\textbf{Student:} Two junctions are stacked in an absorber, and I get two counts. How can their split tell me the absorption coefficient $a$, and how well?

\textbf{Lecturer:} Let me fix the premises first.
\begin{enumerate}
\item Monochromatic light enters at normal incidence and travels straight down. Intensity falls as $e^{-az}$ with depth $z$, so $a$ is the intensity coefficient. The absorption depths of different photons are independent, each with density $a e^{-az}$ for $z\ge 0$.
\item The stack is infinitely deep and lossless: each photon that enters is absorbed and adds one count.
\item The boundary lies at a known depth $x>0$. A photon absorbed above it counts in the shallow junction, and one absorbed below it counts in the deep junction. There is no cross-talk, dark count or readout noise.
\item The total number of counts is $N\ge 1$, and its probability law does not depend on $a$.
\end{enumerate}
The probability that a detected photon lands in the deep junction is
\begin{equation}
q=\int_x^\infty a e^{-az}\,dz=e^{-ax}.
\label{eq:q}
\end{equation}
The shallow junction receives it with probability $1-q$.

\textbf{Student:} But the light itself has shot noise. $N$ fluctuates from one exposure to the next, and you treat it as a fixed number.

\textbf{Lecturer:} Let $k$ be the deep count. The joint probability of the two readings factorises:
\begin{equation}
P(N,k\,|\,a)=P(N)\,P(k\,|\,N,a).
\end{equation}
By premise 4 the first factor does not contain $a$. It drops out when we differentiate the logarithm with respect to $a$, and that derivative is what the bound will need. So we condition on the $N$ that was recorded. What remains is the randomness of the split. With $N$ independent photons it is binomial:
\begin{equation}
P_k(a)=\frac{N!}{k!\,(N-k)!}\,q^k(1-q)^{N-k},\qquad k=0,\dots,N.
\label{eq:binomial}
\end{equation}
Its mean is $Nq$ and its variance is $Nq(1-q)$.

\textbf{Student:} Then I invert the mean, $a=-\ln(k/N)/x$, and propagate the error. Why do I need more than that?

\textbf{Lecturer:} That would treat one recipe. We want a bound on a whole class of recipes. Let an estimator be any function $T(k)$ with finite values that do not depend on the unknown $a$.

\textbf{Student:} And you demand that it be unbiased, so that its mean equals $a$ whatever $a$ is?

\textbf{Lecturer:} Test that demand. For fixed $N$ there are $N+1$ values $T(0),\dots,T(N)$. The mean of $T$ lies between the smallest and the largest of them. But $a$ can be any positive number, so the mean cannot equal $a$ for all of them. No estimator meets your demand.

\textbf{Student:} Then a bound for unbiased estimators is a statement about nothing!

\textbf{Lecturer:} It would be, so we ask for less. We require $T$ to be unbiased to first order at the true value of $a$:
\begin{equation}
\langle T\rangle=a,\qquad \frac{d\langle T\rangle}{da}=1 .
\label{eq:unbiased}
\end{equation}
The first condition removes the offset there. The second makes the estimate follow a small change of $a$ with unit slope. I shall show you a member of this class in a moment.

Now take the logarithmic derivative of (\ref{eq:binomial}), the score $s_k$. From (\ref{eq:q}), $dq/da=-xq$, and so
\begin{equation}
s_k=\frac{\partial\ln P_k}{\partial a}
=\left(\frac{k}{q}-\frac{N-k}{1-q}\right)\frac{dq}{da}
=\frac{k-Nq}{q(1-q)}\,(-xq)
=-\frac{x\,(k-Nq)}{1-q}.
\label{eq:score}
\end{equation}
Since $\langle k\rangle=Nq$, the score has zero mean. Its variance is the Fisher information $J$:
\begin{equation}
J=\langle s^2\rangle=\frac{x^2}{(1-q)^2}\,Nq(1-q)
=\frac{Nx^2q}{1-q}=\frac{Nx^2}{e^{ax}-1}.
\label{eq:fisher}
\end{equation}

\textbf{Student:} You have named it information. What ties it to the error of my estimate?

\textbf{Lecturer:} The slope condition does. The values $T(k)$ do not depend on $a$, so the derivative acts on the probabilities, and $\partial P_k/\partial a=P_ks_k$:
\begin{equation}
1=\frac{d\langle T\rangle}{da}=\sum_{k=0}^{N}T(k)\,P_k s_k
=\langle T s\rangle=\langle (T-a)\,s\rangle .
\end{equation}
The last step subtracts $a\langle s\rangle=0$. The Cauchy--Schwarz inequality then gives
\begin{equation}
1=\langle (T-a)s\rangle^2\le\langle (T-a)^2\rangle\,\langle s^2\rangle
=\sigma_a^2\,J ,
\end{equation}
where $\sigma_a$ is the standard deviation of $T$, because $\langle T\rangle=a$. Insert (\ref{eq:fisher}) and divide by $a$:
\begin{equation}
\frac{\sigma_a}{a}\ \ge\ \frac{\sqrt{e^{ax}-1}}{ax\,\sqrt{N}} .
\label{eq:bound}
\end{equation}

\textbf{Student:} An inequality can be true and useless. Maybe every estimator in your class does much worse.

\textbf{Lecturer:} Pick a fixed design value $a_0$, write $q_0=e^{-a_0x}$, and define
\begin{equation}
T_0(k)=a_0-\frac{k-Nq_0}{Nxq_0}.
\label{eq:linear}
\end{equation}
At a general $a$ its mean is $a_0-(q-q_0)/(xq_0)$. At $a=a_0$ this mean equals $a_0$, and its slope is $-(-xq_0)/(xq_0)=1$. Both conditions in (\ref{eq:unbiased}) hold there. The variance at $a=a_0$ is
\begin{equation}
\frac{Nq_0(1-q_0)}{N^2x^2q_0^2}=\frac{1-q_0}{Nx^2q_0}=\frac{e^{a_0x}-1}{Nx^2},
\end{equation}
which is $1/J$ at $a_0$.

\textbf{Student:} That is cheating. You used $a_0$ to estimate $a_0$.

\textbf{Lecturer:} The number $a_0$ is fixed before the exposure, and $T_0$ responds to a small departure from it with the correct slope. The equality is claimed at $a=a_0$. Since $a_0$ can be any positive number, the right side of (\ref{eq:bound}) cannot be raised at any value of $a$ for the class (\ref{eq:unbiased}).

\textbf{Student:} Fine. Then I know where to put the boundary: at the depth that splits the photons equally. A balanced split must be best.

\textbf{Lecturer:} Let us minimise and see. Put $u=ax$. At fixed $N$, the square of the bound is $f(u)/N$ with
\begin{equation}
f(u)=\frac{e^u-1}{u^2},\qquad
f'(u)=\frac{u e^u-2(e^u-1)}{u^3}=\frac{g(u)}{u^3},\qquad
g(u)=(u-2)e^u+2 .
\end{equation}
For $u>0$ the sign of $f'$ is the sign of $g$. We have $g(0)=0$ and $g'(u)=(u-1)e^u$. So $g$ falls from zero to $g(1)=2-e<0$, and then it rises for all $u>1$, passing $g(2)=2>0$. It therefore has one positive zero $u_*$, which lies between 1 and 2. Below $u_*$ the function $f$ falls, and above it $f$ rises, so $u_*$ is the global minimum on $u>0$.

\textbf{Student:} Can you solve for it, or do you just read it off a computer?

\textbf{Lecturer:} Multiply $(u-2)e^u=-2$ by $e^{-2}$:
\begin{equation}
(u-2)\,e^{u-2}=-2e^{-2}
\quad\Longrightarrow\quad
u_*=2+W_0(-2e^{-2})=1.59.
\end{equation}
Here $W$ solves $We^W=y$, and $W_0$ is its branch with $W\ge -1$. That branch applies because $u_*-2>-1$. The other real branch returns the root $u=0$, which is excluded.

At the minimum, $e^{u_*}=2/(2-u_*)$, hence $e^{u_*}-1=u_*/(2-u_*)$ and
\begin{equation}
\left(\frac{\sigma_a}{a}\right)_{\min}
=\frac{1}{\sqrt{u_*(2-u_*)}}\,\frac{1}{\sqrt N}
=\frac{1.24}{\sqrt N}.
\label{eq:min}
\end{equation}
The deep fraction is then $q_*=1-u_*/2=0.203$. An equal split has $u=\ln 2$, where the coefficient of $1/\sqrt N$ is $1/\ln 2=1.44$. That is larger than the minimum.

The bound is still falling at the equal split, reaches its minimum at the deeper boundary $u_*$, and rises again beyond it. The curve shows the coefficient of $1/\sqrt N$ in (\ref{eq:bound}) against $u=ax$, with $N$ held fixed.

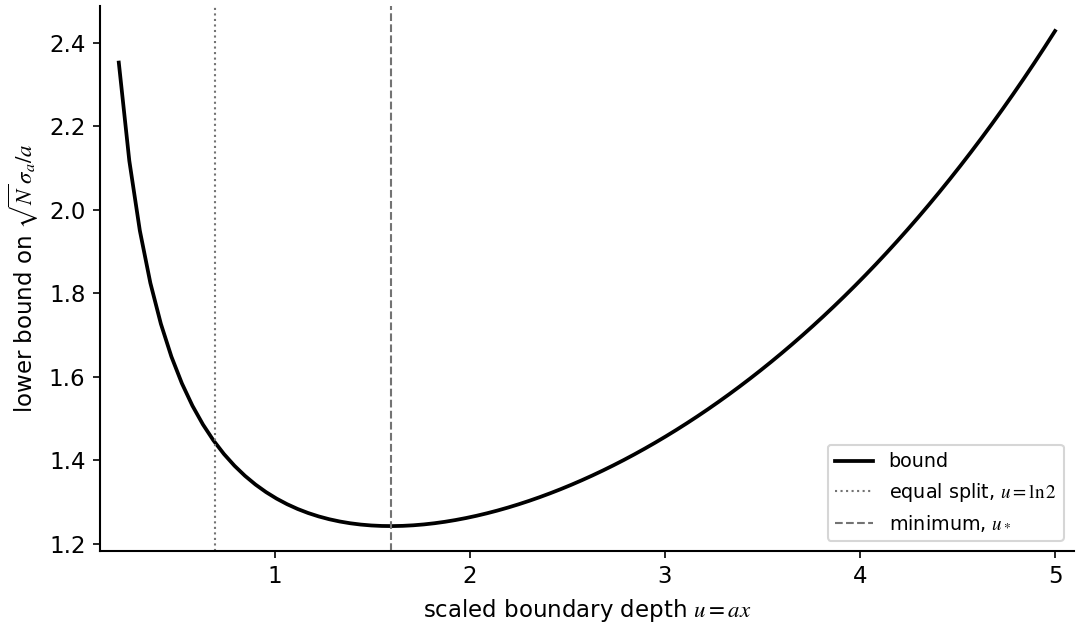

\textbf{Student:} So why does balance lose?

\textbf{Lecturer:} Write the bound in terms of the deep fraction. Since $u=-\ln q$, a small error $\delta q$ gives $|\delta u|=|\delta q|/q$, and the standard deviation of $k/N$ is $\sqrt{q(1-q)/N}$. The relative error is therefore
\begin{equation}
\frac{1}{u}\sqrt{\frac{1-q}{qN}} .
\end{equation}
A deeper boundary raises the square root, but it also raises the $u$ we divide by. From $u=\ln 2$ up to $u_*$ the second effect wins, because $g<0$ there. Beyond $u_*$ the first one wins.

\textbf{Student:} Give me numbers. I have 100000 detected photons at 650 nm and a boundary at 5 $\mu$m.

\textbf{Lecturer:} The wavelength enters through the value of $a$ at that wavelength. For a model absorber I assume $a=3000$ cm$^{-1}$ at 650 nm. Then
\begin{equation}
u=ax=1.50,\qquad q=e^{-u}=0.223,
\end{equation}
and the expected deep count is 22313. Equation (\ref{eq:bound}) gives a relative error of at least 0.3934\%, which is a standard deviation of at least 11.8 cm$^{-1}$ in $a$.

\textbf{Student:} Would moving the boundary help?

\textbf{Lecturer:} For this assumed $a$ the best depth is $u_*/a=5.31$ $\mu$m, a little deeper than yours. There (\ref{eq:min}) gives 0.3930\%. Your boundary raises the bound by 0.11\% of its minimum value. At the same $u$, halving the relative error takes four times as many detected photons, since the bound scales as $1/\sqrt N$.